Tripling laser fringes in a four-photon resist

Two equally intense plane waves of wavelength λ, polarized normal to their plane of incidence, arrive from vacuum at angles ±θ to the resist normal. They form fringes of pitch p = λ/(2 sin θ) along x. Make M exposures in sequence, each shifted by p/M:

Iⱼ = I₀ cos²(u − πj/M), with u = πx/p and j = 0, …, M − 1.

Assume an ideal thin N-photon resist, in which equally long exposures add to a dose D ∝ Σⱼ Iⱼᴺ. Define the visibility V = (Dmax − Dmin)/(Dmax + Dmin).

Predict: which harmonics survive the sum?

With C(a,b) the binomial coefficient and k running from 1 to N,

cos²ᴺu = 4⁻ᴺ[C(2N,N) + 2 Σₖ C(2N,N−k) cos 2ku].

Summing the exposures multiplies harmonic k by Σⱼ exp(−2πikj/M), which is M when M divides k and zero otherwise. For M ≤ N < 2M, only the constant and k = M remain. The pitch is then p/M, and

V(N,M) = 2C(2N,N−M)/C(2N,N) = 2(N!)²/[(N−M)!(N+M)!].

Two-photon doubling gives 1/3. Our baseline is N = 4, M = 3, λ = 780 nm and sin θ = 0.6. Fringes of pitch 650 nm then write a pitch of 217 nm with V = 0.229. Each change below starts from this baseline.

1. Raise sin θ to 0.9. Does V change?

The angle only rescales x, so the dose extremes keep their ratio. The pitch shrinks to 144 nm and V stays at 0.229.

2. Use a five-photon resist. Does V rise or fall?

A higher power narrows each peak and leaves less dose between peaks, so expect a rise. With both orders in the stated range,

V(N+1,M)/V(N,M) = (N+1)²/[(N+1)² − M²].

The factor is 25/16, giving V = 0.357 at unchanged pitch. Going down to three photons gives 0.100.

3. Use four exposures shifted by p/4. What does the finer pitch cost?

Peaks of unchanged width crowd together, so expect a fall. The factorials give

V(N,M+1)/V(N,M) = (N−M)/(N+M+1) = 1/8.

The pitch becomes 162 nm, with V = 0.0286. Five exposures shifted by p/5 give a uniform dose, because no harmonic above k = 4 exists.

4. Lower the fringe contrast to m = 0.9, so that Iⱼ ∝ 1 + m cos(2u − 2πj/3). Does V scale as m³?

The third harmonic needs three factors of m, but the mean dose falls too and offsets part of the loss. Expanding (1 + m cos 2u)⁴ gives the mean 1 + 3m² + 3m⁴/8 and the third harmonic m³ cos 6u. Hence

V = m³/(1 + 3m² + 3m⁴/8) = 0.198.

V falls by 13.2%, whereas m³ falls by 27.1%.

The visibility stays above the cubic scaling V(4,3)m³ at every contrast between 0 and 1, because the mean dose falls along with the third harmonic. Both are plotted against m for N = 4 and M = 3, and they meet at the baseline value 0.229 when m = 1. At the marked contrast m = 0.9, the full result is 0.198, where cubic scaling would give 0.167.

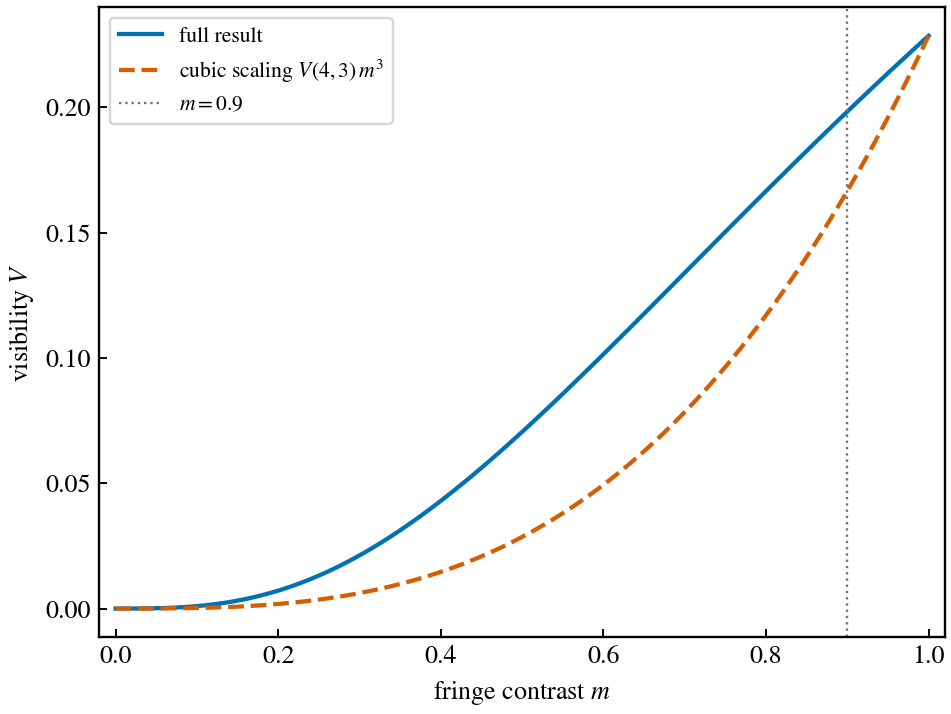

5. Make one exposure 2% more intense. Does the period survive?

The cancellation of the first harmonic needs equal doses, so expect the period to return to p, with the fourth power magnifying the error. A fractional intensity excess ε adds a fraction δ = (1 + ε)⁴ − 1 = 8.24% to that exposure's dose. The first harmonic now carries the weight δC(8,3) and the third (3 + δ)C(8,1). Their amplitude ratio rises from zero to

7δ/(3 + δ) = 18.7%,

which is 9.4 times the intensity error. Every third line receives more dose than its neighbours.